Below the conduction minimum of silicon an electron has no propagating state along [001], yet the shape of the band above the minimum fixes how fast its wave function decays. We use this to estimate the tunnelling attenuation of a 5 nm barrier from a nearest-neighbour sp³s\* tight-binding band at zero transverse wavevector. In Fig. 1a, the two lines at negative energy never meet the band. Their mirror images at positive energy each meet it twice, and the distance between those crossings carries the information needed.

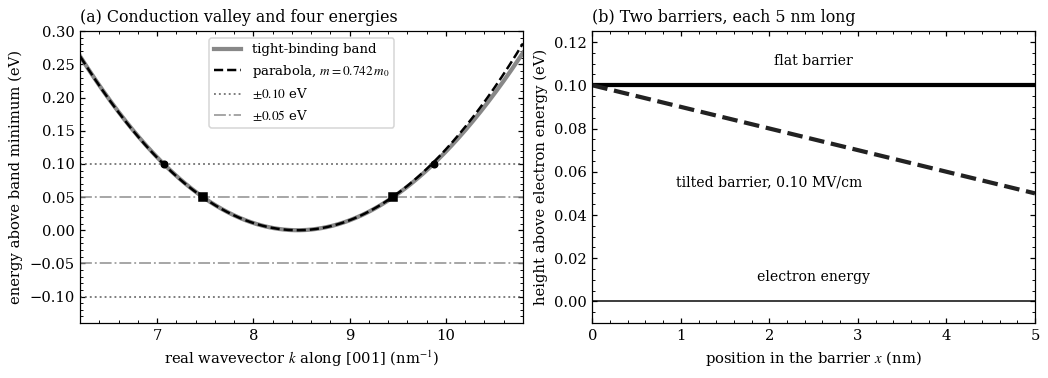

**Figure 1.** Reading tunnelling decay from a propagating band. (a) Tight-binding conduction valley of silicon (grey) and the parabola with the model's longitudinal mass (dashed black); $m_0$ is the free-electron mass. Circles and squares mark the band 0.10 and 0.05 eV above its minimum. The lines at $-0.10$ and $-0.05$ eV are the corresponding energies in the gap. (b) Height of the local conduction minimum above the electron energy for a flat barrier (solid) and for one tilted by a field of 0.10 MV/cm (dashed).

Near the minimum at $k_0$, the energy measured from the band edge is $\hbar^2(k-k_0)^2/2m$. Reversing its sign turns the real displacement $k-k_0=\pm q$ into $\pm i\kappa$, with $\kappa=q$. The decay constant $\kappa$ at a given depth below the minimum is therefore half the separation of the two crossings at the same height above it. The squares, near 7.5 and 9.5 nm$^{-1}$, give $\kappa_{\blacksquare}\approx1.0$ nm$^{-1}$ at a depth of 0.05 eV; the circles give $\kappa_{\bullet}$ at 0.10 eV in the same way. Using both flanks also suppresses the main error of the parabola. The grey band bends below the dashed curve on the far right, but the leading asymmetry moves both crossings in the same direction and so leaves their separation unchanged.

These two readings are the decay constants at the two ends of the tilted barrier in Fig. 1b. The probability scale is $e^{-S}$, with $S=2\int_0^d\kappa\,dx$ and $d=5$ nm. For the flat barrier $S=2d\,\kappa_{\bullet}$. Along the tilted one, $\kappa$ follows the square root of the local height, which is close enough to a straight line over this range for the mean of the end values to serve:

$$S_{\rm flat}-S_{\rm tilted}\approx d\,(\kappa_{\bullet}-\kappa_{\blacksquare}).$$

With the circle separation read from Fig. 1a, this difference is about 2, so the field raises the attenuation factor roughly sevenfold. Direct integration of the complex tight-binding band gives a factor of 6.7. Although the field halves the barrier height at the far end, it removes only about one seventh of the exponent: the square root softens the change, and the near end keeps its full height. Even that modest fraction matters because it is exponentiated.

The absolute attenuation demands a more careful reading than the ratio. An error of 0.05 nm$^{-1}$ in $\kappa_{\bullet}$ changes $S_{\rm flat}$ by 0.5, or $e^{-S}$ by a factor of 1.6; the complex-band result for the flat barrier is $9.3\times10^{-7}$. This is an attenuation factor, not a transmission, since interface matching and interference between the two valleys are not included. Nor does it bound the tunnelling of all electrons in silicon. The model's longitudinal mass is below the real value of roughly $0.92\,m_0$, which would strengthen the decay, whereas the side valleys, reached at nonzero transverse wavevector, tunnel with a mass of only about $0.19\,m_0$ and decay much more slowly.